\section*{What is being solved}

An electron of mass $m$ moves in the field of a fixed point charge $Ze$. Its potential energy is $V(r) = -Z\alpha\hbar c/r$, where $\alpha$ is the fine-structure constant. The stationary states obey
\begin{equation}
\left( c\,\boldsymbol{\alpha}\cdot\mathbf{p} + \beta m c^2 + V(r) \right)\psi = E\psi .
\label{dirac}
\end{equation}
In the standard representation $\beta$ is $+1$ on the upper two components and $-1$ on the lower two, and $\boldsymbol{\alpha}$ has the Pauli matrices $\boldsymbol{\sigma}$ in its off-diagonal blocks.

The goal is to find the normalised bound states in closed form. The premises are:
\begin{itemize}
\item the energy lies in the gap, $|E| < mc^2$, and we write $\varepsilon = E/(mc^2)$;
\item the charge satisfies $0 < Z\alpha < |\kappa|$, where $\kappa$ is the angular quantum number defined below;
\item the radial functions vanish at $r = 0$ and are square integrable.
\end{itemize}
The Bohr radius is $a_0 = \hbar/(\alpha m c)$. At each stop marked \textbf{Predict}, cover the lines that follow and try the step yourself.

\section*{Step 1: remove the angles}

Let $\mathbf{n} = \mathbf{r}/r$ and $\sigma_r = \boldsymbol{\sigma}\cdot\mathbf{n}$, so that $\sigma_r^2 = 1$. The product rule for Pauli matrices gives
\begin{equation}
\sigma_r\, \boldsymbol{\sigma}\cdot\mathbf{p} = \mathbf{n}\cdot\mathbf{p} + i\boldsymbol{\sigma}\cdot(\mathbf{n}\times\mathbf{p}) = -i\hbar\,\partial_r + \frac{i}{r}\,\boldsymbol{\sigma}\cdot\mathbf{L} .
\end{equation}
Multiplying from the left by $\sigma_r$ isolates the operator we need:
\begin{equation}
\boldsymbol{\sigma}\cdot\mathbf{p} = \sigma_r\left( -i\hbar\,\partial_r + \frac{i}{r}\,\boldsymbol{\sigma}\cdot\mathbf{L} \right).
\label{sp}
\end{equation}

Take normalised spinor functions of the angles, $\Omega_{\kappa m_j}$, with total angular momentum $j$, projection $m_j$, and
\begin{equation}
(\boldsymbol{\sigma}\cdot\mathbf{L} + \hbar)\,\Omega_{\kappa m_j} = -\hbar\kappa\,\Omega_{\kappa m_j} .
\label{kappa}
\end{equation}
For orbital quantum number $l$ this means $\kappa = l$ when $j = l - 1/2$, and $\kappa = -(l+1)$ when $j = l + 1/2$.

\textbf{Predict.} What does $\sigma_r$ do to the eigenvalue $\kappa$?

Use $\mathbf{n}\cdot\mathbf{L} = \mathbf{L}\cdot\mathbf{n} = 0$ and $[n_i, L_j] = i\hbar\,\epsilon_{ijk} n_k$. The second relation gives $\mathbf{n}\times\mathbf{L} + \mathbf{L}\times\mathbf{n} = 2i\hbar\,\mathbf{n}$, and therefore
\begin{equation}
\sigma_r\,\boldsymbol{\sigma}\cdot\mathbf{L} + \boldsymbol{\sigma}\cdot\mathbf{L}\,\sigma_r = i\boldsymbol{\sigma}\cdot(2i\hbar\,\mathbf{n}) = -2\hbar\,\sigma_r .
\end{equation}
Thus $\sigma_r$ anticommutes with $\boldsymbol{\sigma}\cdot\mathbf{L} + \hbar$ and reverses the sign of $\kappa$. It commutes with the total angular momentum, so $j$ and $m_j$ stay the same. We fix the relative phase by $\Omega_{-\kappa m_j} = -\sigma_r\,\Omega_{\kappa m_j}$. Since $\sigma_r^2 = 1$, the same relation holds with $\kappa$ and $-\kappa$ exchanged.

Now insert the form
\begin{equation}
\psi = \frac{1}{r}\begin{pmatrix} G(r)\,\Omega_{\kappa m_j} \\ iF(r)\,\Omega_{-\kappa m_j} \end{pmatrix} .
\label{ansatz}
\end{equation}
Equations \eqref{sp} and \eqref{kappa} give
\begin{equation}
\boldsymbol{\sigma}\cdot\mathbf{p}\,\frac{G}{r}\,\Omega_{\kappa m_j} = \frac{i\hbar}{r}\left( \frac{dG}{dr} + \frac{\kappa}{r}\, G \right)\Omega_{-\kappa m_j} .
\end{equation}
The same rule with $\kappa \to -\kappa$ acts on the lower part. The extra factor $i$ there turns $i\hbar$ into $-\hbar$. Equating the coefficients of the angular functions in \eqref{dirac} leaves two real equations:
\begin{align}
\frac{dG}{dr} &= -\frac{\kappa}{r}\, G + \left[ \frac{mc}{\hbar}(1+\varepsilon) + \frac{Z\alpha}{r} \right] F , \label{radG}\\
\frac{dF}{dr} &= \frac{\kappa}{r}\, F + \left[ \frac{mc}{\hbar}(1-\varepsilon) - \frac{Z\alpha}{r} \right] G . \label{radF}
\end{align}
Because the angular functions are normalised, $\int |\psi|^2 d^3r = 1$ becomes $\int_0^\infty (G^2 + F^2)\,dr = 1$.

\section*{Step 2: choose the natural length}

\textbf{Predict.} At large $r$ the terms in $1/r$ drop out of the coefficients. Which decay constant remains?

The limiting equations give $G'' = (mc/\hbar)^2 (1-\varepsilon^2)\, G$, so the decay constant is $\lambda = (mc/\hbar)\, s$ with $s = \sqrt{1-\varepsilon^2}$. Define
\begin{equation}
\rho = 2\lambda r, \qquad N = \frac{Z\alpha}{s}, \qquad \nu = N\varepsilon, \qquad \gamma = \sqrt{\kappa^2 - Z^2\alpha^2} .
\label{defs}
\end{equation}
With $mc/\hbar = 1/(\alpha a_0)$ the first definition becomes
\begin{equation}
\lambda = \frac{Z}{N a_0}, \qquad \rho = \frac{2Zr}{N a_0} .
\label{rho}
\end{equation}
At this stage $N$ is a function of the unknown energy. From here on a prime means $d/d\rho$.

Scale the two components by $G = \sqrt{1+\varepsilon}\; g$ and $F = \sqrt{1-\varepsilon}\; f$. Since $\sqrt{(1-\varepsilon)/(1+\varepsilon)} = (1-\varepsilon)/s$, equations \eqref{radG} and \eqref{radF} turn into
\begin{align}
g' &= -\frac{\kappa}{\rho}\, g + \left[ \frac12 + \frac{N(1-\varepsilon)}{\rho} \right] f , \\
f' &= \frac{\kappa}{\rho}\, f + \left[ \frac12 - \frac{N(1+\varepsilon)}{\rho} \right] g .
\end{align}

\textbf{Predict.} The constant terms couple $g$ and $f$ symmetrically. Which combinations separate them?

The sum and the difference do. Put $g = u + v$ and $f = u - v$. Half the sum and half the difference of the two equations are
\begin{align}
u' &= \left( \frac12 - \frac{\nu}{\rho} \right) u - \frac{N+\kappa}{\rho}\, v , \label{u}\\
v' &= -\left( \frac12 - \frac{\nu}{\rho} \right) v + \frac{N-\kappa}{\rho}\, u . \label{v}
\end{align}

\section*{Step 3: reach Kummer's equation}

Extract the expected behaviour at both ends by writing $u = \rho^\gamma e^{-\rho/2}\, U$ and $v = \rho^\gamma e^{-\rho/2}\, W$. Then
\begin{align}
\rho U' &= (\rho - \nu - \gamma)\, U - (N+\kappa)\, W , \label{U}\\
\rho W' &= (\nu - \gamma)\, W + (N-\kappa)\, U . \label{W}
\end{align}
Assume first that $N \neq \kappa$. Equation \eqref{W} expresses $U$ through $W$:
\begin{equation}
(N-\kappa)\, U = \rho W' + (\gamma - \nu)\, W .
\label{UfromW}
\end{equation}
Multiply \eqref{U} by $N - \kappa$ and substitute:
\begin{equation}
\rho(\rho W')' + (\gamma-\nu)\rho W' = (\rho-\nu-\gamma)\left[ \rho W' + (\gamma-\nu) W \right] - (N^2 - \kappa^2)\, W .
\label{second}
\end{equation}

\textbf{Predict.} Some terms in $W$ carry no factor $\rho$. Do they survive?

Definition \eqref{defs} gives $N^2 - \nu^2 = N^2 s^2 = Z^2\alpha^2$. Hence
\begin{equation}
\gamma^2 - \nu^2 = \kappa^2 - N^2 ,
\label{key}
\end{equation}
and the terms $-(\gamma^2-\nu^2)W$ and $-(N^2-\kappa^2)W$ cancel. Dividing the rest of \eqref{second} by $\rho$ yields
\begin{equation}
\rho W'' + (2\gamma + 1 - \rho)\, W' - (\gamma - \nu)\, W = 0 .
\label{kummer}
\end{equation}
This is Kummer's equation with parameters $a = \gamma - \nu$ and $b = 2\gamma + 1$. Its solution regular at the origin is
\begin{equation}
M(a,b,\rho) = \sum_{q=0}^{\infty} \frac{(a)_q}{(b)_q}\,\frac{\rho^q}{q!}, \qquad (a)_q = a(a+1)\cdots(a+q-1), \quad (a)_0 = 1 .
\label{series}
\end{equation}
The exponents of \eqref{kummer} at $\rho = 0$ are $0$ and $-2\gamma$. A solution containing the second exponent makes $v$ diverge as $\rho^{-\gamma}$, against the premise at the origin. Therefore $W$ is proportional to $M(\gamma-\nu, 2\gamma+1, \rho)$.

\section*{Step 4: let the norm select the energy}

\textbf{Predict.} The factor $e^{-\rho/2}$ has been extracted. Does that secure a finite norm?

It does not. When $a$ is not zero or a negative integer, $M(a,b,\rho)$ has the asymptotic form $\Gamma(b)\, e^{\rho}\rho^{a-b}/\Gamma(a)$, so $v$ grows as $e^{\rho/2}$ times a power. The density cannot hide this growth, because
\begin{equation}
G^2 + F^2 = 2\left( u^2 + v^2 + 2\varepsilon uv \right) = 2(u + \varepsilon v)^2 + 2(1-\varepsilon^2)\, v^2 .
\end{equation}
A finite norm thus requires a terminating series:
\begin{equation}
\gamma - \nu = -n_r, \qquad n_r = 0, 1, 2, \ldots
\label{quant}
\end{equation}
Hence $\nu = \gamma + n_r > 0$, and the energy is positive. From $N^2 = \nu^2 + Z^2\alpha^2$ and $\nu = N\varepsilon$ we obtain
\begin{equation}
N = \sqrt{n_r^2 + 2 n_r\gamma + \kappa^2}, \qquad \varepsilon = \frac{\gamma + n_r}{N} .
\label{energy}
\end{equation}

The case $N = \kappa > 0$ was set aside and must be settled. By \eqref{key} it has $\nu = \pm\gamma$, and \eqref{v} gives $v = A\rho^{\nu}e^{-\rho/2}$.
\begin{itemize}
\item For $\nu = -\gamma$, vanishing at the origin forces $A = 0$. Then \eqref{u} gives $u \propto \rho^{\gamma}e^{\rho/2}$, which has no finite norm.
\item For $\nu = \gamma$, the solution of \eqref{u} that vanishes at the origin is
\begin{equation}
u = -2\kappa A\,\rho^{-\gamma}e^{\rho/2}\int_0^\rho t^{2\gamma-1}e^{-t}\,dt .
\end{equation}
The integral tends to $\Gamma(2\gamma) > 0$, so $u$ grows unless $A = 0$.
\end{itemize}
There is no bound state with $N = \kappa$. Since $n_r = 0$ means $N = |\kappa|$, the value $n_r = 0$ belongs to negative $\kappa$, while $n_r \geq 1$ is allowed for both signs. The principal quantum number is $n = n_r + |\kappa|$.

\section*{Step 5: recover both components}

Choose the free factor so that $W = C(N-\kappa)\, M(-n_r, 2\gamma+1, \rho)$. Equation \eqref{UfromW} then requires the combination $\rho M' - n_r M$.

\textbf{Predict.} Can this combination be written as a single Kummer function?

In the series \eqref{series}, the operation $\rho\, d/d\rho + a$ multiplies the term of order $q$ by $q + a$, and $(q+a)(a)_q = a(a+1)_q$. Therefore
\begin{equation}
\rho M'(a,b,\rho) + aM(a,b,\rho) = aM(a+1,b,\rho) .
\label{raise}
\end{equation}
With $a = -n_r$ this gives $U = -C n_r M(1-n_r, 2\gamma+1, \rho)$. For $n_r = 0$ this term is zero.

Returning through $g = u+v$ and $f = u-v$, we find
\begin{align}
G &= C\sqrt{1+\varepsilon}\;\rho^\gamma e^{-\rho/2}\left[ (N-\kappa)M(-n_r,2\gamma+1,\rho) - n_r M(1-n_r,2\gamma+1,\rho) \right], \label{Gfinal}\\
F &= -C\sqrt{1-\varepsilon}\;\rho^\gamma e^{-\rho/2}\left[ (N-\kappa)M(-n_r,2\gamma+1,\rho) + n_r M(1-n_r,2\gamma+1,\rho) \right]. \label{Ffinal}
\end{align}
The overall sign of the pair is a free phase. The relative sign is fixed by the form \eqref{ansatz}.

\section*{Step 6: normalise}

Abbreviate $b = 2\gamma+1$, $M_k = M(-k,b,\rho)$, and let $w = \rho^{b-1}e^{-\rho}$ be the weight. Let $P = (N-\kappa)M_{n_r}$ and $Q = n_r M_{n_r-1}$, with $Q = 0$ for $n_r = 0$. Then
\begin{equation}
G^2 + F^2 = C^2 w\left[ (1+\varepsilon)(P-Q)^2 + (1-\varepsilon)(P+Q)^2 \right] = 2C^2 w\left( P^2 + Q^2 - 2\varepsilon PQ \right) .
\label{density}
\end{equation}

\textbf{Predict.} What is the integral of the cross term $wPQ$?

Kummer's equation for $M_k$ can be written as
\begin{equation}
\left( \rho^b e^{-\rho} M_k' \right)' = -k\,w\,M_k .
\end{equation}
Multiply by $M_q$, subtract the same equation with $k$ and $q$ exchanged, and integrate. The boundary terms vanish, leaving
\begin{equation}
(k-q)\int_0^\infty w\, M_k M_q\, d\rho = 0 .
\end{equation}
The cross term integrates to zero.

For the squares, note that $M_k$ has degree $k$ and leading coefficient $(-1)^k/(b)_k$. It is orthogonal to all polynomials of lower degree, because these are combinations of $M_0, \ldots, M_{k-1}$. One factor $M_k$ can therefore be replaced by its leading term:
\begin{equation}
\int_0^\infty w M_k^2\, d\rho = \frac{(-1)^k}{(b)_k}\int_0^\infty w\rho^k M_k\, d\rho = \frac{(-1)^k}{(b)_k}\,\Gamma(b+k)\sum_{q=0}^{k}\frac{(-k)_q (b+k)_q}{(b)_q\, q!} .
\end{equation}
The Chu--Vandermonde theorem gives the sum as $(-k)_k/(b)_k = (-1)^k k!/(b)_k$. With $(b)_k = \Gamma(b+k)/\Gamma(b)$,
\begin{equation}
\int_0^\infty w M_k^2\, d\rho = \frac{k!\,\Gamma(b)^2}{\Gamma(b+k)} .
\label{norm}
\end{equation}

Apply this with $k = n_r$ and, for $n_r \geq 1$, with $k = n_r - 1$. Using $\Gamma(b+n_r) = (2\gamma+n_r)\Gamma(b+n_r-1)$, we get
\begin{equation}
\int_0^\infty w(P^2+Q^2)\, d\rho = \frac{n_r!\,\Gamma(b)^2}{\Gamma(b+n_r)}\left[ (N-\kappa)^2 + n_r(n_r+2\gamma) \right] .
\end{equation}
This also holds for $n_r = 0$.

\textbf{Predict.} How does the bracket simplify?

By \eqref{energy}, $n_r(n_r+2\gamma) = N^2 - \kappa^2$. The bracket equals $(N-\kappa)(N-\kappa+N+\kappa) = 2N(N-\kappa)$. Since $dr = N a_0\, d\rho/(2Z)$, unit norm requires
\begin{equation}
\frac{N a_0}{2Z}\; 4C^2\, N(N-\kappa)\,\frac{n_r!\,\Gamma(2\gamma+1)^2}{\Gamma(2\gamma+n_r+1)} = 1 .
\end{equation}
Taking the positive root gives
\begin{equation}
C = \frac{1}{\Gamma(2\gamma+1)}\left[ \frac{2Z}{N a_0}\,\frac{\Gamma(2\gamma+n_r+1)}{4N(N-\kappa)\, n_r!} \right]^{1/2} .
\label{C}
\end{equation}
Equations \eqref{rho}, \eqref{energy}, \eqref{Gfinal}, \eqref{Ffinal} and \eqref{C} are the complete result under the stated premises.

The vanishing cross term also separates the norm. The integrals of $w(P-Q)^2$ and $w(P+Q)^2$ are equal, so \eqref{density} gives
\begin{equation}
\int_0^\infty G^2\, dr = \frac{1+\varepsilon}{2}, \qquad \int_0^\infty F^2\, dr = \frac{1-\varepsilon}{2} .
\label{weights}
\end{equation}

\section*{Illustration: $3d_{3/2}$ in Pt$^{77+}$}

This ion has $Z = $ 78 and one electron. The nucleus is treated as the fixed point charge of the premises.

\textbf{Predict.} Which $\kappa$ and $n_r$ describe $3d_{3/2}$?

Here $l = 2$ and $j = l - 1/2$, so $\kappa = 2$. With $n = 3$ this leaves $n_r = 1$. The two Kummer functions are $M(-1,b,\rho) = 1 - \rho/b$ and $M(0,b,\rho) = 1$, and the components become
\begin{align}
G &= C\sqrt{1+\varepsilon}\;\rho^\gamma e^{-\rho/2}\left[ (N-2)\left( 1 - \frac{\rho}{b} \right) - 1 \right], \\
F &= -C\sqrt{1-\varepsilon}\;\rho^\gamma e^{-\rho/2}\left[ (N-2)\left( 1 - \frac{\rho}{b} \right) + 1 \right].
\end{align}
The formulas give these values:
\begin{itemize}
\item $\gamma = $ 1.9173, $N = $ 2.9723 and $\varepsilon = $ 0.98149;
\item binding energy $(1-\varepsilon)mc^2 = $ 9.457 keV;
\item normalising constant $C\sqrt{a_0} = $ 1.082;
\item weight of the lower component $(1-\varepsilon)/2 = $ 0.00925.
\end{itemize}

\textbf{Predict.} Which component changes sign at a finite radius?

Equation \eqref{energy} gives $N^2 = 5 + 2\gamma$. As $0 < \gamma < 2$, we have $2 < N < 3$ and $0 < N - 2 < 1$. The bracket in $G$ is then negative for every $\rho > 0$, so $G$ has no node. The bracket in $F$ vanishes once, at
\begin{equation}
\rho_F = b\,\frac{N-1}{N-2}, \qquad r_F = \frac{N a_0}{2Z}\,\rho_F .
\end{equation}
For this state $\rho_F = $ 9.807 and $r_F = $ 9.89 pm. At that radius the lower component is zero and the density comes entirely from $G$.

Step 5 recovers both components, and the figure shows their radial densities $a_0G^2$ and $a_0F^2$ on a logarithmic scale for this state, with $Z = $ 78, $\kappa = 2$ and $n_r = 1$. The sharp dip of $F^2$ marks its node at $r_F$, while $G^2$ passes that radius smoothly. Close to the nucleus the order is reversed: there $F^2$ exceeds $G^2$, although the lower component carries little of the total weight.

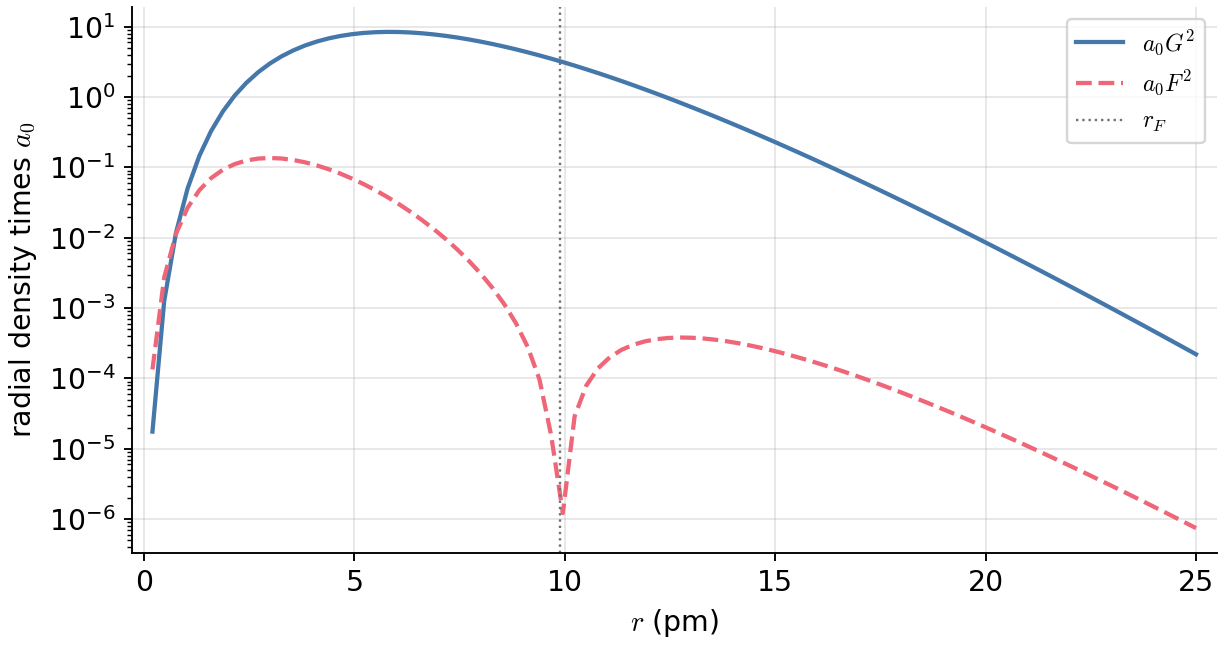

